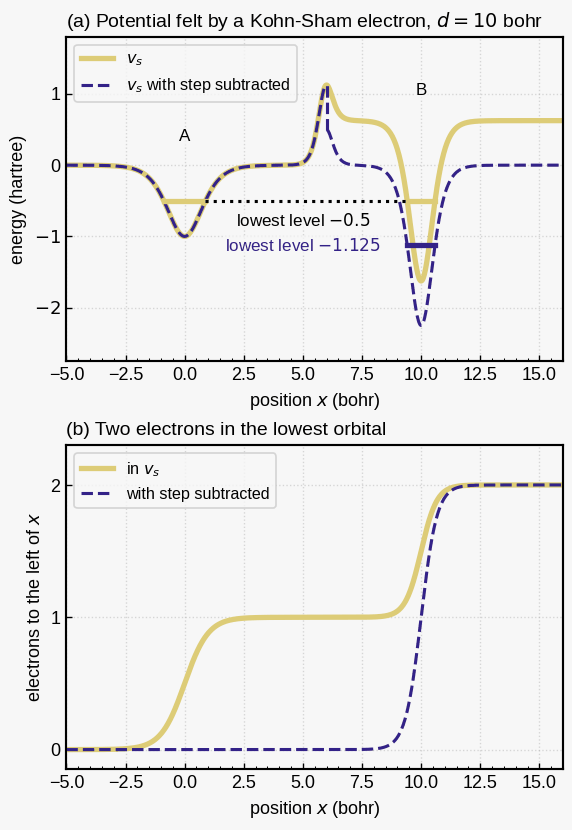

Two atoms, A and B, stand 10 bohr apart in a one-dimensional model with short-range forces. B binds its electron more strongly, and the true ground state has one electron on each atom. Kohn-Sham theory reproduces that density with two electrons that do not interact and share one orbital. The potential $v_s$ is built here from the orbitals of the separate atoms. Follow one of these Kohn-Sham electrons from left to right.

**1. Where would you find it?**

Follow the yellow curve in panel (b). It climbs at A, runs flat across the bond and climbs equally at B. Both electrons occupy the same orbital, so each supplies half of every climb. Our electron is therefore spread over both atoms, with probability one half on each. "One electron on each atom" is true of the density, but not of either Kohn-Sham electron.

**2. The yellow well at B is deeper than the one at A. Why doesn't B take the whole electron?**

What counts is the level a well supports, and B's well is also narrower, so confinement costs more there. Compare the yellow bars with the well bottoms in panel (a): the level lies about 0.5 hartree above the bottom at A, but about 1.1 hartree above it at B. The deeper bottom and the higher cost balance exactly, and the dotted line joining the bars is horizontal.

This balance needs the raised ground on which B stands. Subtract it, as in the dashed curve, and B's level drops to the blue bar. The plateau height to the right of B equals the distance between the two labelled levels, which is the difference between the atoms' ionisation energies.

**3. What does the electron meet on its way across the bond?**

A spike, and the shape of the orbital $\phi$ demands it. With $\varepsilon$ the orbital energy, the Schrödinger equation in atomic units gives

$$v_s-\varepsilon=\frac{\phi''}{2\phi}.$$

Leaving A, $\phi$ decays; approaching B, it grows. Turning from one to the other within a short distance takes extra upward curvature, so $v_s$ must rise there.

Now measure the spike twice: from the flat ground on its left, then from the shelf on its right. Compare the two heights with the binding energies of the separate atoms, 0.5 hartree for A and 1.125 hartree for B. Each height matches the atom on the *other* side of the spike. This crossed rule holds for well-separated atoms whose orbitals have purely exponential tails; Coulomb forces would require a new derivation.

**4. Suppose an approximate potential gets the step 1% too low. How much of the electron stays on A?**

Treat the atoms as two levels. The error puts B below A by $\Delta=0.01\times0.625=0.00625$ hartree. Tunnelling through the bond opposes this, trying to keep the orbital shared. Its strength is the splitting $\delta$ between the two lowest Kohn-Sham levels when the atoms are balanced. A full two-electron calculation for this model gives $\delta\approx2.2\times10^{-5}$ hartree. For $\Delta\gg\delta$, the share left on A is

$$P_A\approx\left(\frac{\delta}{2\Delta}\right)^2=\left(\frac{2.2\times10^{-5}}{0.0125}\right)^2\approx3\times10^{-6}.$$

Practically nothing stays. The dashed curve in panel (b) was drawn with the whole step removed, yet at the scale of the plot a 1% error would give the same curve: no climb at A, and a double climb at B. This holds for a fixed potential; in a self-consistent calculation, the charge piling up on B would change the potential and push back.

The real electrons are far less easily moved. Bringing the second one onto B costs about 0.44 hartree in this model, because the two repel each other there. Kohn-Sham electrons have no such repulsion between them, so the even split rests entirely on the precise height of the step.